# Triode current and saturation point of a floating-gate cell with drain coupling

The drain of a floating-gate cell acts on the channel in two ways: it sets the voltage along the channel, and it raises the floating-gate potential through a capacitance. This tutorial derives the triode current and the saturation point that follow from both actions, then applies them to a split-gate cell.

## Premises and conventions

1. **Terminals.** The cell is an n-channel device in steady state. Source and body are at 0 V, the control gate is at $V_G$, and the drain is at $V_D\ge 0$. The current $I_D$ is positive when it flows into the drain.
2. **Floating gate.** It is an equipotential at $V_F$ and holds a fixed charge $Q$, which is negative for an excess of electrons.
3. **Capacitances.** The floating gate has constant, positive capacitances $C_G$ to the control gate, $C_D$ to the drain, and $C_0$ to source and body together. Its capacitance to the channel is counted within these, in shares that do not depend on bias.
4. **Channel.** The channel under the floating gate has width $W$, length $L$ and oxide capacitance $C_{ox}$ per unit area. Electrons move by drift with constant mobility $\mu$.
5. **Inversion charge.** In the gradual-channel approximation, the electron charge per unit area at a point of channel potential $V$ has magnitude $C_{ox}(V_F-V_{TF}-V)$ where this is positive, and is zero elsewhere. The threshold $V_{TF}$, referred to the floating gate, is a constant that includes all built-in potentials. There is no body effect.
6. **Pinch-off.** Once the inversion charge vanishes at the drain end, the inverted channel keeps its length $L$. The remaining drain voltage falls across a depleted region whose length is taken as zero.

Premises 4 to 6 define the square-law model. Its floating-gate gain factor is

$$B=\mu C_{ox}\frac{W}{L}.$$

## Step 1: the floating-gate potential

The stored charge is the sum of the charges on the floating-gate side of the three capacitors:

$$Q=C_G(V_F-V_G)+C_D(V_F-V_D)+C_0V_F .$$

Define the total capacitance $C_T=C_G+C_D+C_0$ and the coupling ratios $a_G=C_G/C_T$ and $a_D=C_D/C_T$. Because $C_0$ is positive, $a_G+a_D<1$. Solving for $V_F$ gives

$$V_F=a_GV_G+a_DV_D+\frac{Q}{C_T}. \tag{1}$$

## Step 2: the threshold seen from the control gate

Define the cell threshold $V_T$ as the control-gate voltage that brings the floating gate to $V_{TF}$ **at zero drain bias**. Setting $V_F=V_{TF}$ and $V_D=0$ in (1) gives

$$V_T=\frac{V_{TF}-Q/C_T}{a_G}=\frac{V_{TF}}{a_G}-\frac{Q}{C_G}. \tag{2}$$

Stored electrons therefore raise $V_T$. Now subtract $V_{TF}=a_GV_T+Q/C_T$ from (1). The charge term cancels, and the floating-gate overdrive $U=V_F-V_{TF}$ becomes

$$U=U_0+a_DV_D,\qquad U_0=a_G(V_G-V_T). \tag{3}$$

Here $U_0$ is the overdrive at zero drain bias. At finite drain bias, $U$ vanishes at $V_G=V_T-(a_D/a_G)V_D$. Equation (3) already contains this shift, so inserting a threshold taken at finite drain bias in place of $V_T$ would count the coupling twice.

## Step 3: the triode current

Take $V_G>V_T$ and a drain voltage low enough that the whole channel is inverted. Let $y$ run from the source end, $y=0$, to the drain end, $y=L$. The drift current is the product of width, sheet charge and drift speed:

$$I_D=W\,C_{ox}\,[U-V(y)]\,\mu\frac{dV}{dy}.$$

In steady state $I_D$ is the same at every $y$. The overdrive $U$ is also independent of $y$, because the floating gate is an equipotential. Although $U$ depends on the terminal voltage $V_D$, it is thus a constant in the integration along the channel. Integrating and dividing by $L$ gives

$$I_D=B\int_0^{V_D}(U-V)\,dV=B\left(UV_D-\tfrac12V_D^2\right). \tag{4}$$

Substituting (3) turns $UV_D$ into $U_0V_D+a_DV_D^2$. Collecting the two quadratic terms gives the triode current:

$$\boxed{I_D=B\left[a_G(V_G-V_T)V_D-\left(\tfrac12-a_D\right)V_D^2\right]} \tag{5}$$

From (5), $\partial I_D/\partial V_G=a_GBV_D$. The gain factor obtained from the slope of a control-gate sweep is therefore $a_GB$, and it must be divided by $a_G$ to give $B$.

The curvature of the output characteristic is

$$\frac{\partial^2I_D}{\partial V_D^2}=B(2a_D-1).$$

The curve bends downward for $a_D<1/2$, is straight for $a_D=1/2$, and bends upward for $a_D>1/2$. The dividing value follows from (4), written as $BV_D(U-V_D/2)$: each volt on the drain adds $a_D$ volts to $U$ and half a volt to the term subtracted from it.

## Step 4: the saturation point

The channel potential rises from source to drain, so the inversion charge is smallest at the drain end. By (3), its magnitude there is

$$C_{ox}(U-V_D)=C_{ox}\left[U_0-(1-a_D)V_D\right]. \tag{6}$$

Saturation is defined to start when this charge reaches zero. Since $a_D<1$, the bracket falls with rising $V_D$ and vanishes at

$$\boxed{V_{D,\mathrm{sat}}=\frac{a_G(V_G-V_T)}{1-a_D}} \tag{7}$$

Equation (5) thus holds, under the stated premises, for $V_G>V_T$ and $0\le V_D\le V_{D,\mathrm{sat}}$. With $C_D$ tied to ground instead of the drain, $C_T$ and $U_0$ would be the same, and pinch-off would occur at $V_D=U_0$. With $C_D$ on the drain, the floating gate follows the drain in part, and the saturation point moves up by the factor $1/(1-a_D)$.

At this point $U=V_D$, so (4) gives

$$I_{D,\mathrm{sat}}=\frac B2V_{D,\mathrm{sat}}^2=\frac{B\,a_G^2(V_G-V_T)^2}{2(1-a_D)^2}. \tag{8}$$

The saturation point is not the maximum of the parabola (5). Differentiating (5) and using $U_0=(1-a_D)V_{D,\mathrm{sat}}$ gives

$$\left.\frac{\partial I_D}{\partial V_D}\right|_{V_{D,\mathrm{sat}}}=B\left[U_0-(1-2a_D)V_{D,\mathrm{sat}}\right]=B\,a_DV_{D,\mathrm{sat}}, \tag{9}$$

which is positive. For $0<a_D<1/2$ the maximum lies at $U_0/(1-2a_D)$, beyond the range of (5). For $a_D\ge1/2$ there is no maximum.

## Step 5: beyond the saturation point

By premise 6, the inverted channel now ends where $V=U$. The upper limit in (4) changes from $V_D$ to $U$, which gives

$$I_D=\frac B2U^2=\frac B2\left[a_G(V_G-V_T)+a_DV_D\right]^2. \tag{10}$$

The output conductance is $Ba_DU$. At $V_D=U=V_{D,\mathrm{sat}}$, the current and its slope equal (8) and (9), so the two branches join without a kink. The current keeps rising after pinch-off because the drain keeps raising the floating gate. The transconductance is $Ba_GU$, and its ratio to the output conductance is $a_G/a_D$.

For $V_G<V_T$, $U_0$ is negative, and the channel is off until $U$ becomes positive. By (3), this happens above the drain voltage

$$V_{D,\mathrm{on}}=\frac{a_G(V_T-V_G)}{a_D}. \tag{11}$$

The bracket in (6) is then negative for every $V_D\ge0$. Such a cell turns on directly in saturation and follows (10).

## Step 6: the split-gate cell

The model split-gate cell has two channel sections in series. One lies under the floating gate, next to a large junction that the floating gate overlaps. The other, the select section, lies directly under the control gate, next to a small junction. The name *source-coupled* labels the large junction as the source. Here that junction is biased positively and the small one is grounded, so the large junction is the drain and its overlap capacitance belongs to $C_D$.

Let the select section be a square-law transistor with gain factor $B_S$, threshold $V_{TS}$ and overdrive $U_S=V_G-V_{TS}>0$. Let $V_X$ be the channel potential where the sections meet, and take $V_X<U_S$, so that the select section is in its triode range. Premise 3 is kept, so $V_X$ does not enter (1).

The drain-end charge (6) does not contain $V_X$. **The floating-gate section therefore still pinches off at the voltage (7).**

The current does change, because the lower limit in (4) becomes $V_X$. Write $I_0$ for the current from (5) or (10), whichever applies. Both sections carry the same current:

$$I_D=I_0-B\left(UV_X-\tfrac12V_X^2\right)=B_S\left(U_SV_X-\tfrac12V_X^2\right). \tag{12}$$

With $b=BU+B_SU_S$, this is the quadratic $\tfrac12(B+B_S)V_X^2-bV_X+I_0=0$. Its two roots lie on either side of $b/(B+B_S)$, a weighted mean of $U$ and $U_S$. In a conducting cell $V_X$ is below both overdrives, so the smaller root applies:

$$V_X=\frac{2I_0}{b+\sqrt{b^2-2(B+B_S)I_0}}. \tag{13}$$

As $B_S\to\infty$, $V_X\to0$ and $I_D\to I_0$. Equations (5) and (10) thus describe the split-gate cell with an ideal select section.

## Numerical illustration

All device parameters below are assumed, and the results belong to this model cell.

| Assumed parameter | Value |
|---|---|
| $C_G$ | 0.25 fF |
| $C_D$ (large junction) | 0.6 fF |
| $C_0$ | 0.15 fF |
| $B$ | 100 µA/V² |
| $V_{TF}$ | 0.5 V |
| $B_S$ | 200 µA/V² |
| $V_{TS}$ | 0.6 V |
| $Q$, erased state | 0.25 fC |
| $Q$, programmed state | −0.75 fC |

The coupling ratios are $a_G$ = 0.25 and $a_D$ = 0.60. For the erased state, (2) gives $V_T$ = 1 V. At $V_G$ = 3 V the overdrives are $U_0$ = 0.500 V and $U_S$ = 2.40 V.

Equations (7) and (8) place the saturation point at 1.25 V and 78.1 µA with an ideal select section. If $C_D$ were tied to ground instead of the drain, that point would lie at 0.500 V and 12.5 µA. Drain coupling multiplies the saturation voltage by 2.50 and the current there by 6.25.

The next table gives $I_0$ for the ideal select section, then $V_X$ and $I_D$ from (13) and (12) for the assumed $B_S$. Every row satisfies $V_X<U_S$.

| $V_D$ (V) | Range | $U$ (V) | $I_0$ (µA) | $V_X$ (V) | $I_D$ (µA) |
|---|---|---|---|---|---|
| 0.50 | triode | 0.80 | 27.5 | 0.050 | 23.6 |
| 1.00 | triode | 1.10 | 60.0 | 0.104 | 49.1 |
| 1.25 | pinch-off | 1.25 | 78.1 | 0.134 | 62.3 |
| 2.00 | saturation | 1.70 | 144.5 | 0.235 | 107.3 |

Because $a_D>1/2$, the triode curve $I_0(V_D)$ bends upward: its slope grows from 50 µA/V at the origin to 75 µA/V at pinch-off. Doubling the drain voltage between the first two rows more than doubles the current, by a factor of 2.18 for $I_0$ and 2.07 for $I_D$. The finite select section lowers the current at pinch-off by 20.2 % and leaves the pinch-off voltage unchanged.

For the programmed state, (2) gives $V_T$ = 5 V, which is above the applied $V_G$. By (11), the drain nevertheless turns this state on at 0.833 V, below the erased state's saturation voltage of 1.25 V. A read at this $V_G$ that keeps the programmed state off therefore operates the erased state in its triode range.

The erased cell's current passes through $V_{D,\mathrm{sat}}$ without a kink and keeps rising, as the output characteristics at $V_G$ = 3 V show for both the ideal select section and $B_S$ = 200 µA/V². With $C_D$ grounded and an ideal select section, it would level off at only 12.5 µA. The programmed state, also drawn with an ideal select section, starts to conduct at $V_{D,\mathrm{on}}$, while the erased state is still in its triode range.

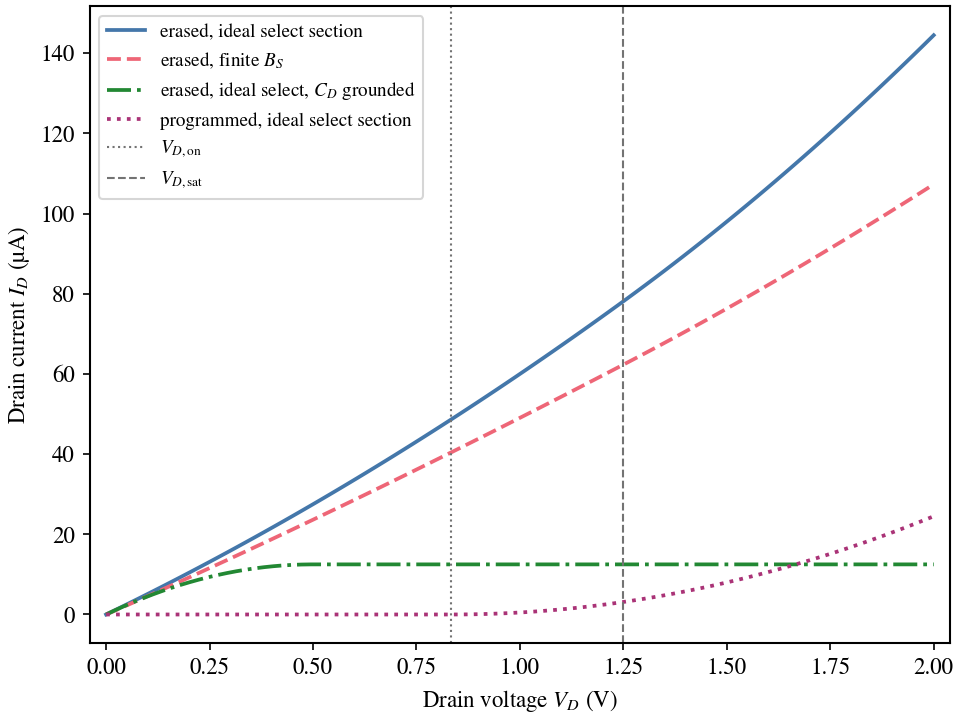

